\section{Leading time-step error of the symmetric Trotter propagator}

Diffusion Monte Carlo (DMC) projects out a ground state by repeated application of a short-time propagator. With the potential split evenly around the kinetic step, the growth energy at time step $\tau$ is
\begin{equation}
E_{\rm g}(\tau)=E_0-\frac{\tau^2}{24}\sum_i\frac{\langle|\nabla_iV|^2\rangle}{m_i}+O(\tau^4),
\label{eq:result}
\end{equation}
where the average is taken over $\psi_0^2$, the square of the normalised ground state. This page derives the formula and applies it to a Morse oscillator with the reduced mass of H$_2$.

\subsection{Conventions and premises}

The imaginary time step $\tau$ is a time, and $s=\tau/\hbar$ is an inverse energy. In units with $\hbar=1$ the two coincide. The Hamiltonian and the propagator are
\begin{equation}
H=T+V,\qquad T=-\sum_i\frac{\hbar^2}{2m_i}\nabla_i^2,\qquad
S(s)=e^{-sV/2}\,e^{-sT}\,e^{-sV/2}.
\label{eq:S}
\end{equation}
Commutators are $[A,B]=AB-BA$. The premises are:
\begin{enumerate}
\item $V(R)$ is a real, smooth function of the coordinates $R$, bounded below and independent of time.
\item $H$ has a nondegenerate bound ground state $\psi_0$, real and normalised, with energy $E_0$. It decays fast enough that all averages below exist and that integrations by parts leave no boundary terms.
\item The largest eigenvalue $\Lambda_0$ of $S$ is simple and isolated. The quantity $-\ln\Lambda_0/s$ and its eigenfunction have asymptotic expansions in $s^2$, whose terms follow from the formal operator series.
\item Walkers move without importance sampling and without nodal constraints. The growth energy is defined from expected weights, so sampling noise and population-control bias do not enter.
\end{enumerate}

\subsection{From walkers to an eigenvalue}

In one step, each Cartesian coordinate of particle $i$ receives a Gaussian displacement of mean zero and variance $\hbar\tau/m_i$. This is the kernel of $e^{-sT}$. A walker that moves from $R$ to $R'$ has its weight multiplied by $\exp\{-s[V(R)+V(R')]/2\}$, with the reference energy set to zero. The expected weighted density therefore obeys $f_{n+1}=Sf_n$.

Let $W_n=\int f_n\,dR$ be the expected total weight. Take a starting density that overlaps the leading eigenfunction, and suppose that the other contributions to $W_n$ decay relative to $\Lambda_0^n$. Then $W_{n+1}/W_n\to\Lambda_0$, and the growth energy is
\begin{equation}
E_{\rm g}(\tau)=-\frac{1}{s}\ln\Lambda_0 .
\label{eq:growth}
\end{equation}
The logarithm is real because $S=A^\dagger A$ with $A=e^{-sT/2}e^{-sV/2}$, which makes $S$ a positive operator. Writing $S=e^{-sH_{\rm eff}}$ turns the task into finding the lowest eigenvalue of $H_{\rm eff}$.

\subsection{The effective Hamiltonian}

\textbf{Odd orders vanish.} Reversing the sign of $s$ in Eq.~(\ref{eq:S}) gives $S(-s)=e^{sV/2}e^{sT}e^{sV/2}$, which is the inverse of $S(s)$ as a formal power series. Hence $\ln S(-s)=-\ln S(s)$, so $\ln S$ is odd in $s$ and $H_{\rm eff}=-\ln S/s$ is even. The terms linear in $s$ give $H_{\rm eff}=H$ at order zero, and therefore
\begin{equation}
H_{\rm eff}=H+s^2K+O(s^4).
\label{eq:Heff}
\end{equation}

\textbf{Matching the cubic terms.} The coefficient of $-s^3$ in $\exp(-sH-s^3K)$ is $H^3/6+K$. In the product (\ref{eq:S}) the same coefficient is
\begin{equation}
C_3=\frac{V^3}{6}+\frac{V^2T+2VTV+TV^2}{8}+\frac{VT^2+T^2V}{4}+\frac{T^3}{6}.
\end{equation}
The cube of $H$, with the order of factors kept, is
\begin{equation}
H^3=V^3+V^2T+VTV+TV^2+VT^2+TVT+T^2V+T^3 .
\end{equation}
Equating the two coefficients gives $K=C_3-H^3/6$. The pure cubes cancel, and the rest is
\begin{equation}
K=-\frac{V^2T-2VTV+TV^2}{24}+\frac{T^2V-2TVT+VT^2}{12}.
\end{equation}
Each numerator is a double commutator, so
\begin{equation}
K=\frac{1}{12}[T,[T,V]]-\frac{1}{24}[V,[V,T]].
\label{eq:K}
\end{equation}

\subsection{The first-order energy shift}

By premise 3, the lowest eigenvalue of $H_{\rm eff}$ is $E_0+s^2E_2+O(s^4)$, with eigenfunction $\psi_0+s^2\chi+O(s^4)$. The terms of order $s^2$ in the eigenvalue equation are
\begin{equation}
H\chi+K\psi_0=E_0\chi+E_2\psi_0 .
\end{equation}
Take the inner product with $\psi_0$. Since $H$ is Hermitian, $\langle\psi_0|H\chi\rangle=E_0\langle\psi_0|\chi\rangle$, and the terms in $\chi$ cancel. What remains is $E_2=\langle K\rangle$, where $\langle\cdots\rangle$ denotes the average in $\psi_0$.

\textbf{Relating the two commutators.} Let $C=[T,V]$. In an eigenstate of $H$,
\begin{equation}
\langle[H,C]\rangle=E_0\langle C\rangle-\langle C\rangle E_0=0 .
\end{equation}
Substituting $T=H-V$ in the outer commutator gives
\begin{equation}
\langle[T,[T,V]]\rangle=-\langle[V,[T,V]]\rangle=\langle[V,[V,T]]\rangle .
\label{eq:virial}
\end{equation}
With Eq.~(\ref{eq:K}) this yields
\begin{equation}
E_2=\left(\frac{1}{12}-\frac{1}{24}\right)\langle[V,[V,T]]\rangle=\frac{1}{24}\langle[V,[V,T]]\rangle .
\label{eq:E2}
\end{equation}

\textbf{Evaluating the remaining commutator.} Acting on a smooth function $f$, the product rule gives
\begin{equation}
[V,T]f=\sum_i\frac{\hbar^2}{2m_i}\left[(\nabla_i^2V)f+2\nabla_iV\cdot\nabla_if\right].
\end{equation}
The first term in the bracket is multiplication by a function and commutes with $V$. For the second,
\begin{equation}
V\,\nabla_iV\cdot\nabla_if-\nabla_iV\cdot\nabla_i(Vf)=-|\nabla_iV|^2f .
\end{equation}
Therefore
\begin{equation}
[V,[V,T]]=-\sum_i\frac{\hbar^2}{m_i}|\nabla_iV|^2 .
\label{eq:double}
\end{equation}
Inserting this in Eq.~(\ref{eq:E2}) and multiplying by $s^2=\tau^2/\hbar^2$ cancels $\hbar$ and gives Eq.~(\ref{eq:result}).

The signs deserve attention. The term $-[V,[V,T]]/24$ in $K$ is a positive function and by itself raises the energy. The term $[T,[T,V]]/12$ has an average of opposite sign and twice the magnitude, by Eq.~(\ref{eq:virial}). The sum lowers the growth energy whenever $\langle|\nabla_iV|^2\rangle$ is nonzero for some $i$.

\subsection{Check on the harmonic oscillator}

For one particle of mass $m$ with $V=m\omega^2x^2/2$, the eigenvalue can be found at any $\tau$. Let $q=\omega\tau$ and $u=x\sqrt{m/(\hbar\tau)}$. Applying $S$ to $e^{-bu^2/2}$ requires the integral
\begin{equation}
\int_{-\infty}^{\infty}\frac{du'}{\sqrt{2\pi}}\,
e^{-(u-u')^2/2-q^2(u^2+u'^2)/4-bu'^2/2}
=\frac{1}{\sqrt c}\,e^{-(1-1/c+q^2/2)u^2/2},
\end{equation}
with $c=1+b+q^2/2$. The Gaussian reproduces itself if $b=1-1/c+q^2/2$. Eliminating $b$ leaves
\begin{equation}
c+\frac1c=2+q^2 .
\end{equation}
Set $c=e^\kappa$ with $\kappa>0$. Then $2\sinh(\kappa/2)=q$ and $b=\sinh\kappa>0$, so the eigenfunction is normalisable. The kernel of $S$ is positive and square-integrable here. By Jentzsch's theorem its leading eigenfunction is positive, and eigenfunctions of other eigenvalues are orthogonal to it. A positive eigenfunction thus belongs to $\Lambda_0$, which gives $\Lambda_0=e^{-\kappa/2}$ and
\begin{equation}
E_{\rm g}(\tau)=\frac{\hbar}{\tau}\,\mathrm{arsinh}\frac{\omega\tau}{2}
=\frac{\hbar\omega}{2}-\frac{\hbar\omega^3\tau^2}{48}+O(\tau^4).
\label{eq:ho}
\end{equation}
On the other side, $\langle x^2\rangle=\hbar/(2m\omega)$ gives $\langle V'^2\rangle=m\hbar\omega^3/2$. Equation~(\ref{eq:result}) then produces the same $\tau^2$ term.

\subsection{Two consequences for a calculation}

\textbf{Order of the factors.} Suppose $S\varphi=\Lambda\varphi$ with $\Lambda\neq0$, and define $\varphi'=e^{-sT}e^{-sV/2}\varphi$. Then
\begin{equation}
e^{-sT}e^{-sV}\varphi'=e^{-sT}e^{-sV/2}\,S\varphi=\Lambda\varphi' .
\end{equation}
Conversely, if $e^{-sT}e^{-sV}\varphi'=\Lambda\varphi'$, then $e^{-sV/2}\varphi'$ is an eigenfunction of $S$ with the same $\Lambda$. Weighting each walker with the full potential at one end of the step therefore leaves the growth energy unchanged, provided these functions are admissible eigenfunctions.

\textbf{Extrapolation.} Since the expansion contains even powers of $\tau$, the combination
\begin{equation}
E_{\rm x}=\frac{4E_{\rm g}(\tau/2)-E_{\rm g}(\tau)}{3}=E_0+O(\tau^4)
\label{eq:extrap}
\end{equation}
removes the leading error.

The extrapolated energy stays closer to $E_0$ than the growth energy at the full step, as plotted here for the harmonic oscillator in units of $\hbar\omega$ against $\omega\tau$. At $\omega\tau=2$ the growth energy lies 11.9\% below $E_0$, and $E_{\rm x}$ only 1.06\%. The curve to order $\tau^2$ follows the exact growth energy at small steps and falls below it at larger ones.

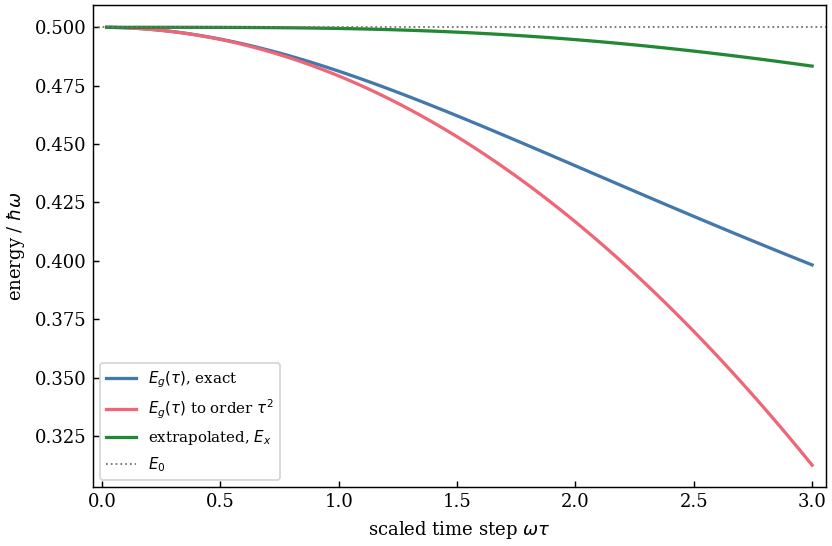

\subsection{The Morse oscillator}

Let $x$ be the displacement of a bond from its equilibrium length, treated as a coordinate on the whole real line, with reduced mass $\mu$ and no rotation. The potential and its parameters are
\begin{equation}
V=D(1-y)^2,\quad y=e^{-ax},\quad
\lambda=\frac{\sqrt{2\mu D}}{\hbar a},\quad
\omega=a\sqrt{\frac{2D}{\mu}},
\end{equation}
with $\lambda>1/2$. Consider $\psi_0\propto y^{\lambda-1/2}e^{-\lambda y}$. Since $dy/dx=-ay$, two differentiations give
\begin{equation}
\frac{\psi_0''}{\psi_0}=a^2\left[\left(\lambda-\tfrac12\right)^2-2\lambda^2y+\lambda^2y^2\right].
\end{equation}
Multiplying by $-\hbar^2/(2\mu)=-D/(\lambda^2a^2)$ and adding $V$ cancels every term in $y$. The function has no node, so it is the ground state, with energy
\begin{equation}
E_0=D\left(\frac1\lambda-\frac1{4\lambda^2}\right).
\end{equation}

With $z=2\lambda y$, the measure $\psi_0^2\,dx$ becomes proportional to $z^{2\lambda-2}e^{-z}\,dz$ on $0<z<\infty$. The moments are ratios of Gamma functions:
\begin{equation}
\langle y^k\rangle=\frac{\Gamma(2\lambda-1+k)}{(2\lambda)^k\,\Gamma(2\lambda-1)} .
\end{equation}
The force follows from $V'=2Da\,y(1-y)$, and its mean square needs $k=2,3,4$:
\begin{equation}
\langle V'^2\rangle=4D^2a^2\langle y^2-2y^3+y^4\rangle
=D^2a^2\,\frac{(2\lambda-1)(\lambda+1)}{\lambda^3}.
\end{equation}
Using $a^2/\mu=\omega^2/(2D)$ in Eq.~(\ref{eq:result}), the leading shift is
\begin{equation}
\Delta E=-\frac{D(\omega\tau)^2}{48}\,\frac{(2\lambda-1)(\lambda+1)}{\lambda^3}.
\label{eq:morse}
\end{equation}
For $\lambda\to\infty$ at fixed $\omega$, the relation $D=\hbar\omega\lambda/2$ reduces this to the harmonic term in Eq.~(\ref{eq:ho}).

\subsection{Numerical illustration: a model H$_2$ vibration}

Take two hydrogen atoms of mass 1.008 amu each, so that $\mu$ is half of one atomic mass. The Morse parameters are assumed: $D=$ 4.7 eV and $a=$ 1.9 \AA$^{-1}$. The time step is set to $\tau=$ 0.2 fs. The energies below belong to this model.

The parameters give $\lambda=$ 17.7, $\hbar\omega=$ 531 meV and $\omega\tau=$ 0.161. The ground-state energy is $E_0=$ 261.515 meV. Equation~(\ref{eq:morse}) predicts that the growth energy lies lower by 0.295 meV.

A direct calculation tests this without the operator expansion. The kernel of $S$ is put on a grid in $ax$ from $-2$ to 3 with spacing $1/25$, multiplied by the spacing, and diagonalised. The largest eigenvalue and Eq.~(\ref{eq:growth}) give:

\begin{center}
\begin{tabular}{lc}
Quantity & Energy (meV)\\
\hline
$E_{\rm g}(\tau)$ & 261.222\\
$E_{\rm g}(\tau/2)$ & 261.442\\
$E_{\rm x}$ from Eq.~(\ref{eq:extrap}) & 261.515\\
$E_0$ & 261.515
\end{tabular}
\end{center}

The computed lowering at the full step is 0.294 meV, which differs from the leading-order prediction by 0.40\%.